Critical disorder in typical-medium theory: a wrong attempt and its repair

LECTURER: Your critical disorder is wrong, so we read your attempt as a wrong one from its first line. Begin with the model.

STUDENT: Non-interacting electrons in a semicircular band of width 4t, with site energies ε spread evenly over −W/2 < ε < W/2. I picture a model impurity band in a doped semiconductor, with an assumed t of 10 meV. In the algebra, energies are in units of t. The medium acts on a site through Δ = Δ_R − iΔ_I with Δ_I ≥ 0, and the retarded local function is

G_ε(ω) = 1/(ω − ε − Δ(ω)), with ρ_ε = −Im G_ε/π.

The typical density is ρ_typ = exp⟨ln ρ_ε⟩, where ⟨…⟩ averages over ε. The theory calls the band centre localised when ρ_typ(0) = 0.

LECTURER: How does the loop close?

STUDENT: The clean band obeys 1/G₀(z) = z − G₀(z). A medium with self-energy Σ has G_typ = G₀(ω − Σ), hence 1/G_typ = ω − Σ − G_typ. It also has 1/G_typ = ω − Σ − Δ. So Δ = G_typ, or t²G_typ with units restored.

WRONG ATTEMPT

STUDENT: I seek the W at which a vanishingly small Δ_I reproduces itself at ω = 0.

(1) Re G_ε = −(ε + Δ_R)/[(ε + Δ_R)² + Δ_I²] and −Im G_ε = Δ_I/[(ε + Δ_R)² + Δ_I²].

(2) I average both parts geometrically: Re G_typ = exp⟨ln|Re G_ε|⟩ and −Im G_typ = exp⟨ln(−Im G_ε)⟩.

(3) Let X = exp(−⟨ln|ε + Δ_R|⟩). For Δ_I → 0 the two averages become X and Δ_I X².

(4) Closure gives Δ_R = X and 1 = X². So Δ_R = 1 and ⟨ln|ε + 1|⟩ = 0.

(5) With a = W/2 > 1, the integral gives (a + 1) ln(a + 1) + (a − 1) ln(a − 1) = 2a. The root is a = 2.50, so W_c = 5.01 t. (Wrong.)

END OF WRONG ATTEMPT

LECTURER: Look at step 4. The band and the box are both symmetric about zero, yet your medium shifts every level at the band centre by Δ_R = t.

STUDENT: The modulus lost a sign. I could put a minus in front.

LECTURER: Then Δ_R = −t, and the symmetric box returns the same W_c. The shift remains.

STUDENT: A solution may break a symmetry. That alone doesn't convict me.

LECTURER: Then remove the disorder. All sites are equal, so any sound average must return G₀. At ω = −3, below the band, G₀ = (−3 + √5)/2 = −0.382. Your step 2 returns a positive number there, since an exponential of a real number is positive. With your extra minus it fails at ω = +3 instead.

STUDENT: So the faulty line is the first half of step 2. But if the medium is typical, why isn't its real part typical too?

LECTURER: Because the real part is not free. Once ρ_typ is chosen as the spectrum of a retarded function, the Hilbert transform fixes the rest:

Re G_typ(ω) = P∫ ρ_typ(ω′)/(ω − ω′) dω′.

Take the symmetric solution. If ρ_typ is even, Δ_R is odd and Δ_I is even. Then ρ_ε(−ω) = ρ_−ε(ω), and averaging over the symmetric box returns an even ρ_typ. The loop is consistent, and Δ_R(0) = 0.

STUDENT: Then at ω = 0 closure reads Δ_I = Δ_I exp(−⟨ln(ε² + Δ_I²)⟩). A nonzero Δ_I needs

⟨ln(ε² + Δ_I²)⟩ = ln(a² + Δ_I²) − 2 + (2Δ_I/a) arctan(a/Δ_I) = 0.

LECTURER: The average grows without bound as Δ_I rises, starting from ⟨ln ε²⟩ = 2 ln a − 2. So a nonzero solution exists precisely when a < e. With units restored,

W_c = 2et = 5.44 t = 1.36 bandwidths.

STUDENT: Perhaps the states simply run out at W_c?

LECTURER: Average arithmetically in the same medium: ⟨ρ_ε(0)⟩ = (2/πW) arctan(W/2Δ_I). As Δ_I → 0 this tends to 1/W, which is 0.184/t at W_c. The typical density vanishes while the average one stays finite.

STUDENT: And how much did my slip cost?

LECTURER: You found 5.01 t, or 1.25 bandwidths, which is too low by 7.9 %. In the model band that is 50.1 meV instead of 54.4 meV. Take W = 52 meV, between the two. Your threshold calls the band centre localised, whereas the mended loop has Δ_I = 0.743 meV and a nonzero typical density.

The density at the band centre, in units of 1/t, is plotted against W/t for the symmetric medium with Δ_R(0) = 0, averaged both geometrically and arithmetically. At your threshold of 5.01 t the typical density is still nonzero; it vanishes only at 5.44 t, where the average density stays finite.

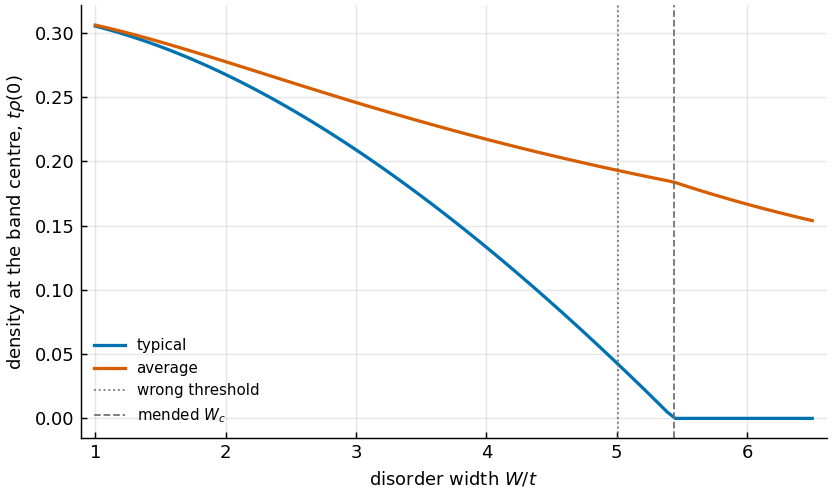

